# Selenium-for-sulfur exchange isotherm with mixing energy

## Premises

**Lecturer:** A solid $\mathrm{M(S_{1-x}Se_x)_2}$, where M is a metal and $x$ is the fraction of anion sites held by selenium, stands in a gas containing H₂S and H₂Se. We want $x$ as a function of the ratio of partial pressures $r=p_{\mathrm{H_2Se}}/p_{\mathrm{H_2S}}$. Our reference is the reaction between the pure compounds,

$$\mathrm{MS_2+2\,H_2Se\rightleftharpoons MSe_2+2\,H_2S},\tag{1}$$

with equilibrium constant $K$.

**Student:** If I give the solids unit activity, mass action says $K=1/r^2$. That fixes one ratio and contains no $x$. Where would an isotherm come from?

**Lecturer:** Unit activity belongs to a pure solid. Here the two compounds share one lattice, so their activities depend on $x$ and have to be derived from the Gibbs energy of the alloy. I take four premises.

1. The temperature $T$ and total pressure $P$ are fixed. The alloy has the same crystal structure at every $x$. Its metal sites are full, its anion sites are equivalent, and each anion site holds one S or one Se atom. No other condensed phase forms.
2. Within a phase the anions are distributed at random. The mixing enthalpy is $Wx(1-x)$ per mole of **anions**, with $W$ independent of $x$ and $T$, and the mixing entropy is that of the random arrangement. This defines the regular solution.
3. The gas is an ideal mixture and acts as a reservoir: the exchange does not alter the partial pressures at the solid.
4. Anions exchange and redistribute until the total Gibbs energy has its lowest value. If the solid splits into two phases, their Gibbs energies add, with no interface or strain energy.

**Student:** You still have to say which standard states $K$ refers to.

**Lecturer:** Let $G_1$ and $G_2$ be the Gibbs energies per mole of formula units of pure MS₂ and pure MSe₂, in the common structure, at $T$ and $P$. By premise 3 each gas has the chemical potential $\mu_i=\mu_i^\circ(T)+RT\ln(p_i/p^\circ)$, where $R$ is the gas constant and $p^\circ$ the standard pressure. Then

$$\Delta G^\circ=G_2+2\mu^\circ_{\mathrm{H_2S}}-G_1-2\mu^\circ_{\mathrm{H_2Se}}=-RT\ln K.\tag{2}$$

A change of $p^\circ$ shifts both $\mu_i^\circ$ by the same amount. Reaction (1) has two gas molecules on each side, so the shift cancels and $K$ does not depend on $p^\circ$.

## The Gibbs energy of the alloy

**Student:** Why should the mixing enthalpy have the form $x(1-x)$? Many functions vanish at both ends.

**Lecturer:** It follows from a sum over pairs. Give each anion $z$ anion neighbours, and give the pairs the constant enthalpies $\varepsilon_{\mathrm{SS}}$, $\varepsilon_{\mathrm{SSe}}$ and $\varepsilon_{\mathrm{SeSe}}$. One mole of sites has $N_Az/2$ pairs, with $N_A$ the Avogadro constant. For random occupation the three kinds occur with probabilities $(1-x)^2$, $2x(1-x)$ and $x^2$. Subtracting the unmixed compounds leaves

$$\Delta H_{\mathrm{mix}}=\frac{N_Az}{2}\Big[(1-x)^2\varepsilon_{\mathrm{SS}}+2x(1-x)\varepsilon_{\mathrm{SSe}}+x^2\varepsilon_{\mathrm{SeSe}}-(1-x)\varepsilon_{\mathrm{SS}}-x\varepsilon_{\mathrm{SeSe}}\Big].$$

Both $(1-x)^2-(1-x)$ and $x^2-x$ equal $-x(1-x)$, so

$$\Delta H_{\mathrm{mix}}=Wx(1-x),\qquad W=N_Az\left[\varepsilon_{\mathrm{SSe}}-\tfrac12(\varepsilon_{\mathrm{SS}}+\varepsilon_{\mathrm{SeSe}})\right].\tag{3}$$

A positive $W$ means that an unlike pair costs more than the mean of the two like pairs.

**Student:** If unlike pairs cost more, how can you deduce that the arrangement is random?

**Lecturer:** I do not deduce it. Premise 2 imposes it within each phase, and our results belong to the model so defined. That premise also fixes the entropy. On $N$ sites, $Nx$ selenium atoms can be placed in

$$\Omega=\frac{N!}{(Nx)!\,[N(1-x)]!}$$

ways. Stirling's formula, $\ln N!=N\ln N-N+O(\ln N)$, gives $(\ln\Omega)/N\to-x\ln x-(1-x)\ln(1-x)$ as $N\to\infty$. By Boltzmann's relation the mixing entropy per mole of sites is $R$ times this limit.

One mole of anions makes half a mole of formula units. The Gibbs energy per mole of anions is therefore

$$g(x)=\tfrac12(1-x)G_1+\tfrac12xG_2+Wx(1-x)+RT\big[x\ln x+(1-x)\ln(1-x)\big].\tag{4}$$

## Equilibrium with the gas

**Student:** Sulfur and selenium are two species. Why do I not need one equilibrium condition for each?

**Lecturer:** By premise 1, a fixed amount of metal has a fixed number of anion sites, all occupied. Each Se atom that enters displaces one S atom, so there is one composition variable. Take $n$ moles of sites. Raising the composition by $dx$ removes $n\,dx$ moles of H₂Se from the gas and returns $n\,dx$ moles of H₂S. The total Gibbs energy of solid and gas changes by

$$dG_{\mathrm{tot}}=n\big[g'(x)+\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2Se}}\big]dx.\tag{5}$$

Differentiate (4). The constants $+1$ and $-1$ from the two logarithmic terms cancel, leaving

$$g'(x)=\tfrac12(G_2-G_1)+W(1-2x)+RT\ln\frac{x}{1-x}.$$

The gas contributes

$$\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2Se}}=\mu^\circ_{\mathrm{H_2S}}-\mu^\circ_{\mathrm{H_2Se}}-RT\ln r.$$

By (2), the standard terms in these two lines add up to $\tfrac12\Delta G^\circ=-\tfrac12RT\ln K$. Define the pure numbers

$$w=\frac{W}{RT},\qquad h=\ln\big(rK^{1/2}\big).$$

Equation (5) becomes

$$\frac{1}{nRT}\frac{dG_{\mathrm{tot}}}{dx}=\ln\frac{x}{1-x}+w(1-2x)-h.\tag{6}$$

Set this to zero and exponentiate. The result is the exchange isotherm:

$$\boxed{\frac{p_{\mathrm{H_2Se}}}{p_{\mathrm{H_2S}}}=K^{-1/2}\,\frac{x}{1-x}\,\exp\!\left[\frac{W(1-2x)}{RT}\right]}\tag{7}$$

**Student:** I distrust the powers. With activities $1-x$ and $x$ for the two compounds, mass action would put $x/(1-x)$ under the square root along with $K$.

**Lecturer:** Those activities describe the mixing of whole formula units, whereas we mix two anions per formula unit independently. Derive the activities from (4). With $n_1$ moles of MS₂ and $n_2$ moles of MSe₂, the solid has the Gibbs energy $2(n_1+n_2)\,g(x)$, where $x=n_2/(n_1+n_2)$. Since $\partial x/\partial n_1=-x/(n_1+n_2)$ and $\partial x/\partial n_2=(1-x)/(n_1+n_2)$, the chemical potentials are

$$\mu_1=2\big[g-xg'\big],\qquad \mu_2=2\big[g+(1-x)g'\big].\tag{8}$$

Inserting (4) gives $\mu_1=G_1+2RT\ln(1-x)+2Wx^2$ and $\mu_2=G_2+2RT\ln x+2W(1-x)^2$. The activities, defined by $\mu_j=G_j+RT\ln a_j$, are

$$a_1=(1-x)^2e^{2wx^2},\qquad a_2=x^2e^{2w(1-x)^2}.\tag{9}$$

Now use mass action, together with $(1-x)^2-x^2=1-2x$:

$$K=\frac{a_2}{a_1r^2}=\frac{1}{r^2}\left(\frac{x}{1-x}\right)^2e^{2w(1-2x)}.\tag{10}$$

Solving for the positive $r$ returns (7). The square root acts on $K$, on a squared composition ratio and on a doubled exponent.

**Student:** And the sign of that exponent?

**Lecturer:** As $x\to0$, equation (7) gives $x/r\to K^{1/2}e^{-w}$. A positive $W$ thus reduces the uptake of dilute selenium at a given $r$. This agrees with (3), because an isolated Se atom forms $z$ unlike pairs. For $x>1/2$ the exponent changes sign, since adding selenium then lowers the number of unlike pairs.

**Student:** Hydrogen is missing from your result. If the hydrides equilibrate with H₂, its pressure must affect the sulfur and selenium potentials.

**Lecturer:** It affects both by the same amount. In that equilibrium the potentials per mole of atoms are $\mu_{\mathrm S}=\mu_{\mathrm{H_2S}}-\mu_{\mathrm{H_2}}$ and $\mu_{\mathrm{Se}}=\mu_{\mathrm{H_2Se}}-\mu_{\mathrm{H_2}}$. The condition from (5) reads $g'(x)=\mu_{\mathrm{Se}}-\mu_{\mathrm S}$, and $\mu_{\mathrm{H_2}}$ cancels in the difference. By premise 3, $r$ is the ratio actually present at the solid, after any dissociation of the hydrides.

## Which solution is stable

**Student:** You set a derivative to zero. That could just as well locate a maximum.

**Lecturer:** So we examine the function itself. The reservoir keeps $h$ constant, and integrating (6) gives $G_{\mathrm{tot}}=\text{constant}+nRT\,\varphi(x)$, with

$$\varphi(x)=wx(1-x)+x\ln x+(1-x)\ln(1-x)-hx.\tag{11}$$

Its slope tends to $-\infty$ as $x\to0$ and to $+\infty$ as $x\to1$. Its lowest value therefore lies inside the interval and satisfies (7). By premise 4, a two-phase solid has a weighted mean of two values of $\varphi$, which cannot lie below that lowest value. The curvature is

$$\varphi''(x)=\frac{1}{x(1-x)}-2w.\tag{12}$$

Because $x(1-x)\le1/4$, the smallest curvature is $4-2w$, at $x=1/2$.

For $w<2$, which includes every negative $W$, the curvature is positive throughout. Equation (7) then has one root for each $r$, and that root is the minimum. Differentiating the logarithm of (7) gives $d\ln r/dx=\varphi''$, so $x$ rises smoothly with $r$. It passes $x=1/2$ at

$$r_*=K^{-1/2},\qquad\text{with slope}\qquad\left.\frac{dx}{d\ln r}\right|_{x=1/2}=\frac{1}{4-2w}.\tag{13}$$

At $w=2$ the curvature vanishes at a single point. The composition is still continuous in $r$, but the slope in (13) is infinite.

**Student:** For $w>2$ your slope is negative. Does more H₂Se then drive selenium out of the solid?

**Lecturer:** No, because a root with negative slope has $\varphi''<0$ and is a maximum. To find the minima, put $m=2x-1$. Then $x/(1-x)=(1+m)/(1-m)$, and (7) becomes

$$h=f(m),\qquad f(m)=2\,\mathrm{artanh}\,m-wm=2m\left[\frac{\mathrm{artanh}\,m}{m}-\frac w2\right].\tag{14}$$

The quotient in the bracket has the series $1+m^2/3+m^4/5+\dots$, so it rises steadily from 1 to infinity as $m$ goes from 0 to 1. For $w>2$ the bracket therefore has one positive zero $m_b$, given by

$$m_b=\tanh\frac{wm_b}{2}.\tag{15}$$

The odd function $f$ is negative for $0<m<m_b$ and positive for $m>m_b$. At $h=0$ the stationary points are the maximum at $m=0$ and two minima at

$$x_\pm=\tfrac12(1\pm m_b).$$

**Student:** Two minima do not make a jump. You have to show which one wins.

**Lecturer:** Every term of (11) except the last is unchanged when $x$ is replaced by $1-x$. Hence

$$\varphi(x)-\varphi(1-x)=-h(2x-1).\tag{16}$$

For $h>0$, every sulfur-rich composition lies higher than its selenium-rich mirror image, so the lowest minimum has $m\ge0$. It must satisfy $f(m)=h>0$, which forces $m>m_b$. In that range $f$ is a product of two positive increasing factors, so the root is unique and tends to $m_b$ as $h\to0$ from above. For $h<0$ the mirrored argument gives $m<-m_b$, tending to $-m_b$ as $h\to0$ from below.

Thus **for $W>2RT$ the equilibrium composition jumps from $x_-$ to $x_+$ as $r$ rises through $r_*=K^{-1/2}$.** Equation (7) describes the stable solid for $x\le x_-$ and for $x\ge x_+$. Between these compositions it is replaced by the plateau $r=r_*$.

With $W$ constant, the condition for a jump is $T<T_c$, where

$$T_c=\frac{W}{2R}.\tag{17}$$

Since $w/2=T_c/T$, the series in (14) gives $m_b^2=3(T_c/T-1)$ to leading order near $T_c$. The height of the jump, $x_+-x_-=m_b$, therefore shrinks continuously to zero there.

**Student:** But $r=K^{-1/2}$ is the answer I got with unit activities, and you rejected it.

**Lecturer:** On the plateau the two activities are equal, so they cancel in (10). At $h=0$ both minima of $\varphi$ touch one horizontal line. The functions $g$ and $RT\varphi$ differ by a linear function of $x$, so $g$ has a common tangent at $x_-$ and $x_+$. By (8), $\mu_1$ and $\mu_2$ are twice the values of that tangent at $x=0$ and $x=1$, so each is the same in both phases. Equation (9) gives $a_1(x_-)=a_2(x_+)$, because $x_+=1-x_-$, and hence $a_1=a_2$ in either phase.

A solid of mean composition $\bar x$ on the plateau is a mixture of these two phases. Conservation of selenium puts the fraction $(\bar x-x_-)/(x_+-x_-)$ of its anion sites in the selenium-rich one.

**Student:** Why does the jump not wait until the sulfur-rich minimum disappears?

**Lecturer:** Because premise 4 selects the lowest minimum. A local minimum disappears where $\varphi''=0$, at the spinodal compositions. From (12), with $x(1-x)=(1-m^2)/4$, these are

$$x_{s\pm}=\tfrac12(1\pm m_s),\qquad m_s=\sqrt{1-\frac2w}.\tag{18}$$

On the positive side, $f$ falls from zero to its minimum at $m_s$ and returns to zero at $m_b$. So $m_s<m_b$, and

$$h_s=f(-m_s)=wm_s-2\,\mathrm{artanh}\,m_s\tag{19}$$

is positive. The sulfur-rich minimum survives as a metastable state for $0<h<h_s$, and the selenium-rich one for $-h_s<h<0$. If you replace premise 4 by the rule that the solid stays uniform and follows its local minimum, it switches at $r_*e^{h_s}$ for rising $r$ and at $r_*e^{-h_s}$ for falling $r$. The equilibrium jump lies at the geometric mean of these two ratios.

## Numerical illustration: MoS₂ selenised in H₂Se/H₂S

**Lecturer:** Take M = Mo at 1000 K, with partial pressures of 150 Pa of H₂Se and 1000 Pa of H₂S, so that $r$ = 0.150. For the model I assume $\Delta G^\circ$ = −40 kJ/mol. I also assume two alternative mixing energies, $W_A$ = 5 kJ/mol and $W_B$ = 20 kJ/mol, per mole of anions. The ratios and compositions that follow belong to this model and are not measured properties of the molybdenum alloy.

**Student:** Then $RT$ = 8.31 kJ/mol, equation (2) gives $K$ = 123, and $r_*$ = 0.0902. A jump needs $W$ above 16.6 kJ/mol, so your two choices should behave differently.

**Lecturer:** They do. Case A has $w$ = 0.601 and $T_c$ = 301 K, so its isotherm is continuous. Its midpoint slope (13) is 0.357, against 1/4 for $W=0$. Case B has $w$ = 2.41 and $T_c$ = 1203 K, so it jumps. Equation (7) gives these ratios:

| $x$ | $r$ for $W=0$ | $r$ in case A | $r$ in case B | Uniform solid in case B |
|---|---|---|---|---|
| 0.1 | 0.0100 | 0.0162 | 0.0687 | stable |
| 0.25 | 0.0301 | 0.0406 | 0.100 | metastable |
| 0.5 | 0.0902 | 0.0902 | 0.0902 | unstable |
| 0.75 | 0.271 | 0.200 | 0.0813 | metastable |
| 0.9 | 0.812 | 0.502 | 0.119 | stable |

For case B, equation (15) gives $m_b$ = 0.662. At $r_*$ the equilibrium composition therefore jumps from $x_-$ = 0.169 to $x_+$ = 0.831. The spinodal compositions (18) are 0.295 and 0.705. By (19), two local minima exist for $r$ between 0.0804 and 0.101.

**Student:** Our gas lies above that interval, so even case B has a single root. How much selenium does the solid take up?

**Lecturer:** The gas has $h$ = 0.508. For $W=0$, equation (7) gives $x=e^h/(1+e^h)$ = 0.624. Solving it numerically gives $x$ = 0.671 in case A and $x$ = 0.929 in case B. Both exceed the ideal value, because above $x=1/2$ a positive $W$ favours further selenium.

Compared with the ideal isotherm ($W=0$), the plotted curves of $r$ against $x$ for $W_A$ = 5 kJ/mol and $W_B$ = 20 kJ/mol, all at 1000 K and $K$ = 123, lie higher below $x=1/2$ and lower above it. Case A still rises throughout, whereas in case B equation (7) for the uniform solid forms a loop, which equilibrium replaces by the plateau $r_*$ = 0.0902 between $x_-$ and $x_+$. The horizontal line of our gas, $r$ = 0.150, cuts each isotherm once, at the compositions just found.

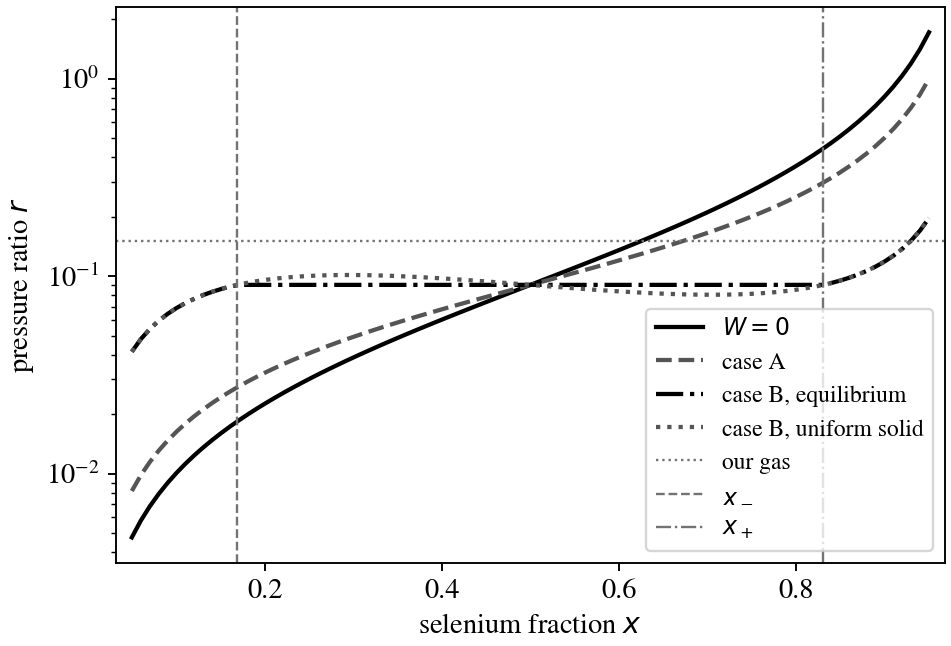

To count atoms, take one layer with one formula unit, and so two anion sites, per hexagonal cell of area $\sqrt3\,a_{\mathrm{lat}}^2/2$. The compiled lattice constant of MoS₂ is $a_{\mathrm{lat}}$ = 3.16 Å at 300 K (listed by arXiv:1605.07067). This gives $4/(\sqrt3\,a_{\mathrm{lat}}^2)$ = 2.31 × 10¹⁵ anion sites per cm² of the starting layer, with its area measured at that temperature. Premise 1 conserves the sites during heating and exchange. Per cm² of starting layer, the model solid therefore takes up 1.55 × 10¹⁵ selenium atoms in case A and 2.15 × 10¹⁵ in case B, and releases the same number of H₂S molecules.